# Which changes move the time-step limit of explicit micromagnetics, and by how much?

## Question

I am setting up a model of an L1$_0$ FePt grain. It is a cube of side $L$ = 10 nm, divided into cubic cells of side $a$ = 0.5 nm and integrated with classical fourth-order Runge–Kutta (RK4) at a fixed step. For the material I assume round model values: exchange stiffness $A$ = 1.0 × 10⁻¹¹ J/m, magnetisation $M_s$ = 1.0 × 10⁶ A/m, uniaxial anisotropy $K$ = 5.0 × 10⁶ J/m³ and a $g$ factor of 2. There is no applied field, and the damping is weak.

The uniform precession of this grain has a period of 3.57 ps. Is that the time scale my step has to respect? And can I predict which way the largest stable step moves, and how far, if I refine the grid, keep a single layer of cells, change a material parameter, apply a field or raise the damping?

## Answer

The step is set by the fastest spin wave the grid supports, in which neighbouring cells tilt in opposite directions. For your model the undamped limit is 16.7 fs, which is 214 times shorter than the period you quote. It scales nearly as $M_s a^2/(AD)$, with $D$ the dimension of the grid. All time steps below rest on your assumed parameters and belong to that model.

### Model and conventions

Each cell $j$ carries a unit vector $\mathbf m_j$. The easy axis and an applied induction $B$, in tesla, lie along $z$. The energy is

$$E=Aa\sum_{\langle jl\rangle}|\mathbf m_j-\mathbf m_l|^2-a^3\sum_j\left(Km_{j,z}^2+M_sB\,m_{j,z}\right).$$

Each nearest-neighbour pair is counted once, so the first term is the grid form of the energy density $A|\nabla\mathbf m|^2$. The surfaces are free: a surface cell has fewer neighbours. The model contains no dipolar field, thermal noise or spin torque.

The effective field $\mathbf B_j=-(M_sa^3)^{-1}\,\partial E/\partial\mathbf m_j$ is

$$\mathbf B_j=\frac{2A}{M_sa^2}\sum_{l}(\mathbf m_l-\mathbf m_j)+(B_Km_{j,z}+B)\,\hat{\mathbf z},\qquad B_K=\frac{2K}{M_s},$$

where $l$ runs over the neighbours of $j$. The motion follows the Landau–Lifshitz–Gilbert equation

$$\dot{\mathbf m}_j=-\gamma\,\mathbf m_j\times\mathbf B_j+\alpha\,\mathbf m_j\times\dot{\mathbf m}_j,$$

with damping constant $\alpha$ and $\gamma=g\mu_B/\hbar$ = 1.76 × 10¹¹ rad/(s T). "Stable" will mean that small deviations from the state $\mathbf m_j=\hat{\mathbf z}$ do not grow from step to step. I take $B>-B_K$, so that this state is a local energy minimum.

### The fastest mode

Put $\psi_j=m_{j,x}+i\,m_{j,y}$. To first order $m_{j,z}=1$, and the cross product of $\hat{\mathbf z}$ with a transverse vector becomes multiplication by $i$. Hence

$$(1-i\alpha)\,\dot\psi_j=i\gamma\left[(B+B_K)\,\psi_j+\frac{2A}{M_sa^2}\sum_l(\psi_j-\psi_l)\right].$$

Along a row of $N$ cells, numbered $j=0,\dots,N-1$, try $\psi_j=\cos[\pi n(j+\tfrac12)/N]$ with $n=0,\dots,N-1$. These $N$ functions satisfy $\psi_{-1}=\psi_0$ and $\psi_N=\psi_{N-1}$, which is the free-end condition, and they obey

$$2\psi_j-\psi_{j-1}-\psi_{j+1}=4\sin^2\!\left(\frac{\pi n}{2N}\right)\psi_j.$$

On a block of $N_x\times N_y\times N_z$ cells the modes are products of three such functions, and the eigenvalues add. Each mode evolves as $e^{\lambda t}$ with

$$\lambda=\frac{i-\alpha}{1+\alpha^2}\,\omega,\qquad \omega=\gamma\left[B+B_K+\frac{8A}{M_sa^2}\sum_{\mu=x,y,z}\sin^2\frac{\pi n_\mu}{2N_\mu}\right].\tag{1}$$

Your uniform precession is the mode with all $n_\mu=0$. The fastest mode has $n_\mu=N_\mu-1$:

$$\omega_{\max}=\gamma\,(B+B_K+B_{\rm ex}),\qquad B_{\rm ex}=\frac{8AD_{\rm eff}}{M_sa^2},\qquad D_{\rm eff}=\sum_\mu\cos^2\frac{\pi}{2N_\mu}.\tag{2}$$

A direction with one cell contributes zero to $D_{\rm eff}$, and a direction with many cells contributes nearly one. On a large $D$-dimensional grid the exchange part therefore tends to

$$\omega_{\rm ex}=\frac{8D\gamma A}{M_sa^2}.$$

The factor $8D$ can be read off the checkerboard pattern. Each of the $2D$ neighbours has $\psi_l=-\psi_j$ and adds $2\psi_j$ to the sum, and the total $4D\psi_j$ is multiplied by $2A/(M_sa^2)$.

### What RK4 does to a mode

For $\dot\psi=\lambda\psi$, the four stages of one step $\Delta t$ multiply the amplitude by

$$R(z)=1+z+\frac{z^2}{2}+\frac{z^3}{6}+\frac{z^4}{24},\qquad z=\lambda\,\Delta t.$$

Rescaling each $\mathbf m_j$ to unit length after the step changes $\psi$ at third order in the amplitude, so it leaves this factor unchanged.

For $\alpha\to0$ we have $z=iy$ with $y=\omega\,\Delta t$, and

$$|R|^2=\left(1-\frac{y^2}{2}+\frac{y^4}{24}\right)^2+\left(y-\frac{y^3}{6}\right)^2=1+\frac{y^6\,(y^2-8)}{576}.\tag{3}$$

A mode grows when $y^2>8$. The fastest mode reaches this threshold first, so the step has to stay below

$$\boxed{\;\Delta t_c=\frac{2\sqrt2}{\omega_{\max}}\;}\tag{4}$$

When exchange dominates on a large grid, this becomes $\Delta t_c\approx\sqrt2\,M_sa^2/(4D\gamma A)$.

Your grain has $N$ = 20 cells per side and $D_{\rm eff}$ = 2.982. The two fields are $B_{\rm ex}$ = 954 T and $B_K$ = 10 T. They give $\omega_{\max}$ = 1.70 × 10¹⁴ rad/s and $\Delta t_c$ = 16.7 fs.

### Predicting the response

At $B=0$, define the exchange share $f$ of the top frequency. In terms of the length $\delta=\sqrt{A/K}$, here 1.41 nm,

$$f=\frac{B_{\rm ex}}{B_{\rm ex}+B_K},\qquad 1-f=\frac{1}{1+4D_{\rm eff}\,\delta^2/a^2}.$$

Cells smaller than $\delta$ thus leave anisotropy a small share, in your case 1.04 %. Differentiating the logarithm of (4) at $B=0$ gives

$$d\ln\Delta t_c=2f\,d\ln a+d\ln M_s-f\,d\ln A-f\,d\ln D_{\rm eff}-(1-f)\,d\ln K-\frac{\gamma\,dB}{\omega_{\max}}.\tag{5}$$

For changes that act strongly on $B_{\rm ex}$, I predict with $f\approx1$ and $D_{\rm eff}\approx D$. For the others I use (5) to first order.

**Cell size.** The checkerboard has the same tilt between neighbours on any grid, but over a shorter distance it costs more energy per volume, in proportion to $1/a^2$. Halving the cell should quarter the step, and doubling it should multiply the step by 4.

**Dimension.** Keeping a single layer removes two of the six neighbours of an interior cell. The restoring field drops to two thirds, so the step should grow by $3/2$.

**Stiffness.** The restoring field is proportional to $A$. Doubling $A$ should halve the step.

**Magnetisation.** At fixed $A$ and $K$ the torque on a cell stays the same, while its angular momentum $M_sa^3/\gamma$ grows with $M_s$. Doubling $M_s$ halves every frequency and doubles the step.

**Linked parameters.** Suppose instead the assumed scaling $A\propto M_s^2$, $K\propto M_s^3$. Then $B_{\rm ex}\propto M_s$, and the sign of the response reverses: halving $M_s$ should now double the step.

**Anisotropy.** Doubling $K$ adds another $B_K$ to the total field. The step should shrink by the fraction $1-f$, although the frequency of the uniform mode doubles.

**Applied field.** A field shifts every frequency by $\gamma B$. The step should change by the fraction $-\gamma B/\omega_{\max}$, so it shrinks for a field along the magnetisation and grows for an opposing one.

**Grain size.** A smaller grain has a larger share of surface cells with missing neighbours, which lowers the top frequency. For a cube $D_{\rm eff}\approx3[1-\pi^2/(4N^2)]$, so halving $L$ at fixed $a$ should lengthen the step by the fraction $3\pi^2f/(4N^2)$.

### Calculating the response

Each row makes one change to the starting model. The ratios are new step over old step, and the last two columns come from (2) and (4) without expansion.

| Change | Predicted ratio | Calculated ratio | $\Delta t_c$ (fs) |
|---|---|---|---|
| $a$ halved, same $L$ | 1/4 | 0.2508 | 4.183 |
| $a$ doubled, same $L$ | 4 | 3.949 | 65.87 |
| Single layer of cells | 3/2 | 1.492 | 24.89 |
| $A$ doubled | 1/2 | 0.5026 | 8.384 |
| $M_s$ doubled | 2 | 2.000 | 33.36 |
| $M_s$ halved, $A$ and $K$ linked | 2 | 2.010 | 33.53 |
| $K$ doubled | 0.9896 | 0.9897 | 16.51 |
| 5 T along $\mathbf m$ | 0.9948 | 0.9948 | 16.59 |
| 5 T against $\mathbf m$ | 1.0052 | 1.0052 | 16.77 |
| $L$ halved, same $a$ | 1.0183 | 1.0186 | 16.99 |

Every predicted sign holds, and every predicted ratio is within 2 % of the calculated one. The last four changes each move the step by less than 2 %. The opposing field is weaker than $B_K$, so the state $\mathbf m_j=\hat{\mathbf z}$ remains a local energy minimum.

### A closer look at halving the cell

The first row lies slightly above $1/4$, and that deviation can be predicted too. Expanding (2) for a cube with $N=L/a$ at $B=0$ gives

$$\omega_{\max}=\frac{24\gamma A}{M_sa^2}\left[1+\varepsilon+O\!\left(\frac{a^4}{L^4}\right)\right],\qquad \varepsilon=\frac{a^2}{12}\left(\frac1{\delta^2}-\frac{3\pi^2}{L^2}\right).$$

Halving $a$ divides $\varepsilon$ by 4, so to first order

$$\frac{\Delta t_c(a/2)}{\Delta t_c(a)}\approx\frac14\left(1+\frac34\,\varepsilon\right).$$

Anisotropy pushes the ratio above $1/4$, and the free surfaces push it below. To this order they balance at $L=\sqrt3\,\pi\delta$ = 7.70 nm. Your grain is larger than that, and the formula gives 0.2508, against 0.2508 in the table. For a grain of half the side the deviation changes sign: the formula gives 0.2473 and the full calculation 0.2474.

The work per unit of simulated time is proportional to the number of cells divided by the step. Halving $a$ in three dimensions therefore multiplies it by about $2^5$, here by 31.9.

The compiled room-temperature lattice constants of the two-atom tetragonal cell of L1$_0$ FePt are 2.7268 Å and 3.7261 Å (Sawada 2023, the second listed for 0.1 GPa). With these, one of your cells has the volume of 9.02 atoms. One halving leaves 1.13 atoms per cell, and a second would leave less than one.

### Raising the damping

By (1), damping does two things to $\lambda$. It shrinks the modulus by $\sqrt{1+\alpha^2}$, which is a second-order effect, and it turns $\lambda$ into the left half-plane, which is a first-order effect. The response to weak damping is therefore decided by the turn.

Write

$$z=r\left(-s+i\sqrt{1-s^2}\right),\qquad s=\frac{\alpha}{\sqrt{1+\alpha^2}},\qquad r=\frac{\omega\,\Delta t}{\sqrt{1+\alpha^2}}.$$

All modes share the same $s$, so the fastest one still sets the limit. Multiplying out $P=|R|^2-1$ gives

$$P=-2sr+2s^2r^2-\frac43s^3r^3+\frac23s^4r^4+\left(\frac{s}{12}-\frac{s^3}{3}\right)r^5+\left(\frac{s^2}{12}-\frac1{72}\right)r^6-\frac{s\,r^7}{72}+\frac{r^8}{576}.$$

If $r_c(\alpha)$ is the first positive zero of $P$, the limit is

$$\Delta t_c(\alpha)=\frac{r_c(\alpha)\sqrt{1+\alpha^2}}{\omega_{\max}}.\tag{6}$$

At $s=0$ and $r=2\sqrt2$ the derivatives are $\partial P/\partial r=32\sqrt2/9$ and $\partial P/\partial s=-68\sqrt2/9$. The zero thus moves outward at the rate $dr_c/ds=17/8$, and

$$\frac{\Delta t_c(\alpha)}{\Delta t_c(0)}=1+\frac{17}{16\sqrt2}\,\alpha+O(\alpha^2).$$

Weak damping lengthens the step, so (4) is on the safe side there. Solving $P=0$ for five assumed damping constants gives:

| $\alpha$ | $r_c$ | First-order ratio | Ratio from (6) | $\Delta t_c$ (fs) |
|---|---|---|---|---|
| 0.01 | 2.849 | 1.008 | 1.007 | 16.8 |
| 0.1 | 2.951 | 1.075 | 1.048 | 17.5 |
| 0.2 | 2.943 | 1.150 | 1.061 | 17.7 |
| 0.4 | 2.736 | 1.301 | 1.042 | 17.4 |
| 1 | 2.704 | 1.751 | 1.352 | 22.6 |

The response is not monotonic. Between $\alpha$ = 0.2 and $\alpha$ = 0.4, the radius $r_c$ falls by more than the factor $\sqrt{1+\alpha^2}$ makes up, and the step gets shorter. At $\alpha$ = 1 the gain is 35 %, far short of the factor of about 4 lost by halving the cell.

A shallow dip interrupts the rise of the ratio $\Delta t_c(\alpha)/\Delta t_c(0)$ from (6), plotted here against $\alpha$ at fixed $\omega_{\max}$: the curve crests near $\alpha$ = 0.2 and recovers only beyond about $\alpha$ = 0.4. The first-order line already overestimates the gain at $\alpha$ = 0.1. The curve for the radius alone, $r_c/(2\sqrt2)$, ends below one, so the gain at $\alpha$ = 1 is due entirely to the factor $\sqrt{1+\alpha^2}$.

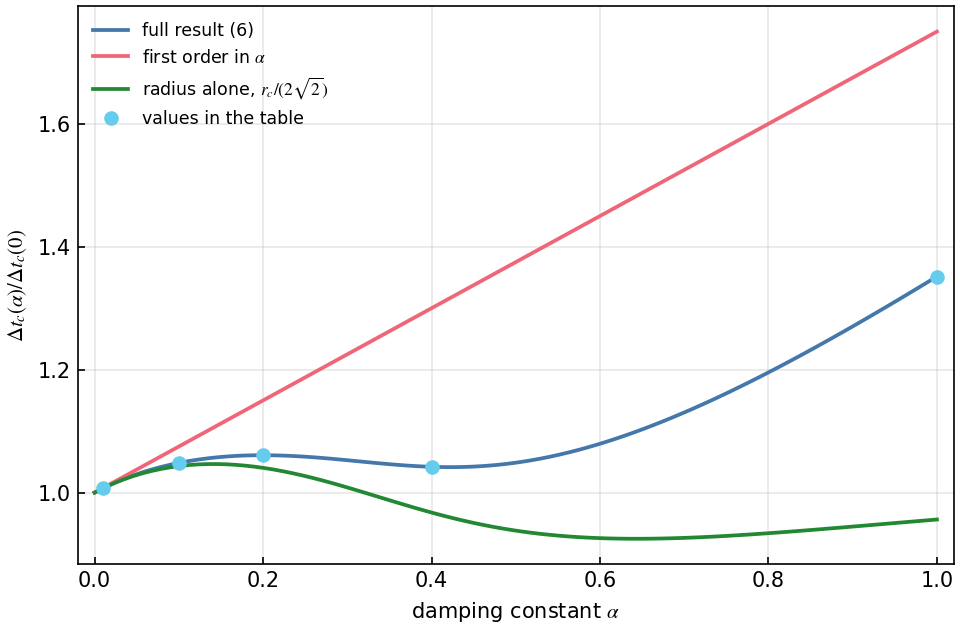

### If the step is not adjusted

Equation (3) also gives the growth rate beyond the undamped limit. At a step of 1.05 times $\Delta t_c$, the fastest mode is multiplied in magnitude by 1.41 per step. Within the linear equation it gains ten orders of magnitude in about 68 steps.

Now take a stable run at 0.9 times $\Delta t_c$ and halve the cell while keeping the step. The fastest mode has $y$ = 10.1, grows by a factor of 425 per step, and gains the same ten orders in 4 steps. To keep the original margin on the finer grid, reduce the step from 15.0 fs to 3.77 fs.